**Source temperature for a vapour pressure of one torr**

**Problem.** A closed ALD source vessel contains a liquid precursor in equilibrium with its own vapour, without carrier gas. A model liquid stands in for TiCl₄. Its normal boiling point is assumed to be Tb = 410 K, and its molar entropy of vaporisation at Tb is assumed to be S = 88 J/(mol K). The normal boiling point refers to the pressure p₀ = 1 atm = 760 torr.

Take the vapour as ideal, neglect the molar volume of the liquid against that of the vapour, and take the molar enthalpy of vaporisation ΔH as constant. The model substance stays liquid at all temperatures considered.

(a) Derive the temperature T₁ at which the vapour pressure is p₁ = 1 torr.
(b) Evaluate T₁.
(c) Find the vapour pressure when the vessel is held at Ts = 293 K.

**Solution.**

(a) Along the liquid–vapour coexistence line the Clapeyron equation holds:

dp/dT = ΔH/(T ΔV),

where ΔV is the molar volume of the vapour minus that of the liquid. With the two premises on volume, ΔV = RT/p, and therefore

d ln p/dT = ΔH/(RT²).

Since ΔH is constant, integration from T₁ to Tb gives

ln(p₀/p₁) = (ΔH/R)(1/T₁ − 1/Tb).

At Tb and p₀ the liquid and the vapour have equal molar Gibbs energies. Hence ΔH − Tb S = 0, or ΔH = S Tb. Substitution gives

ln(p₀/p₁) = (S/R)(Tb/T₁ − 1).

Solving for T₁ yields

T₁ = Tb / [1 + (R/S) ln(p₀/p₁)].

For p₁ = 1 torr the pressure ratio is 760. The ratio T₁/Tb then depends on the substance through S alone.

(b) The enthalpy of vaporisation of the model liquid is

ΔH = S Tb = 88 J/(mol K) × 410 K = 36.1 kJ/mol.

The logarithmic term is

R ln(p₀/p₁) = 8.314 J/(mol K) × 6.633 = 55.15 J/(mol K).

Division by S cancels the units:

(R/S) ln(p₀/p₁) = 0.6267.

The temperature ratio and the source temperature follow:

T₁/Tb = 1/(1 + 0.6267) = 0.615,

T₁ = 0.6147 × 410 K = 252 K.

(c) The same integrated equation, now taken between Ts and Tb, gives

ps = p₀ exp[−(S/R)(Tb/Ts − 1)].

The exponent is dimensionless:

−(S/R)(Tb/Ts − 1) = −[88 J/(mol K) / 8.314 J/(mol K)] × (410 K/293 K − 1) = −4.226.

Therefore

ps = 760 torr × exp(−4.226) = 11.1 torr.

**Result.** The model source reaches 1 torr at 252 K. This lies below Ts, so a vessel at 293 K must be cooled by 41 K to lower its equilibrium vapour pressure from 11.1 torr to 1 torr.

The vapour pressure climbs from p₁ at T₁ to p₀ at Tb, and on the logarithmic scale the curve is steepest at low temperature, where each kelvin of cooling lowers the pressure by the largest factor. Plotted is the integrated equation against temperature, with S = 88 J/(mol K) and Tb = 410 K held fixed. The vertical lines mark T₁ and Ts, and the distance between them is the cooling required.

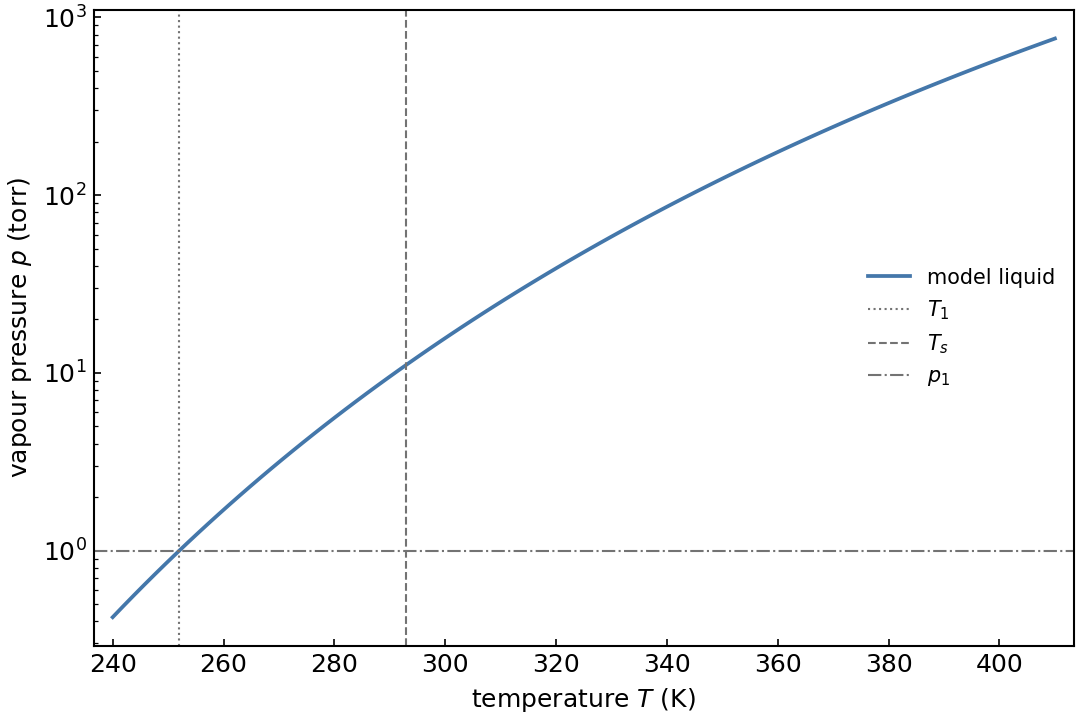

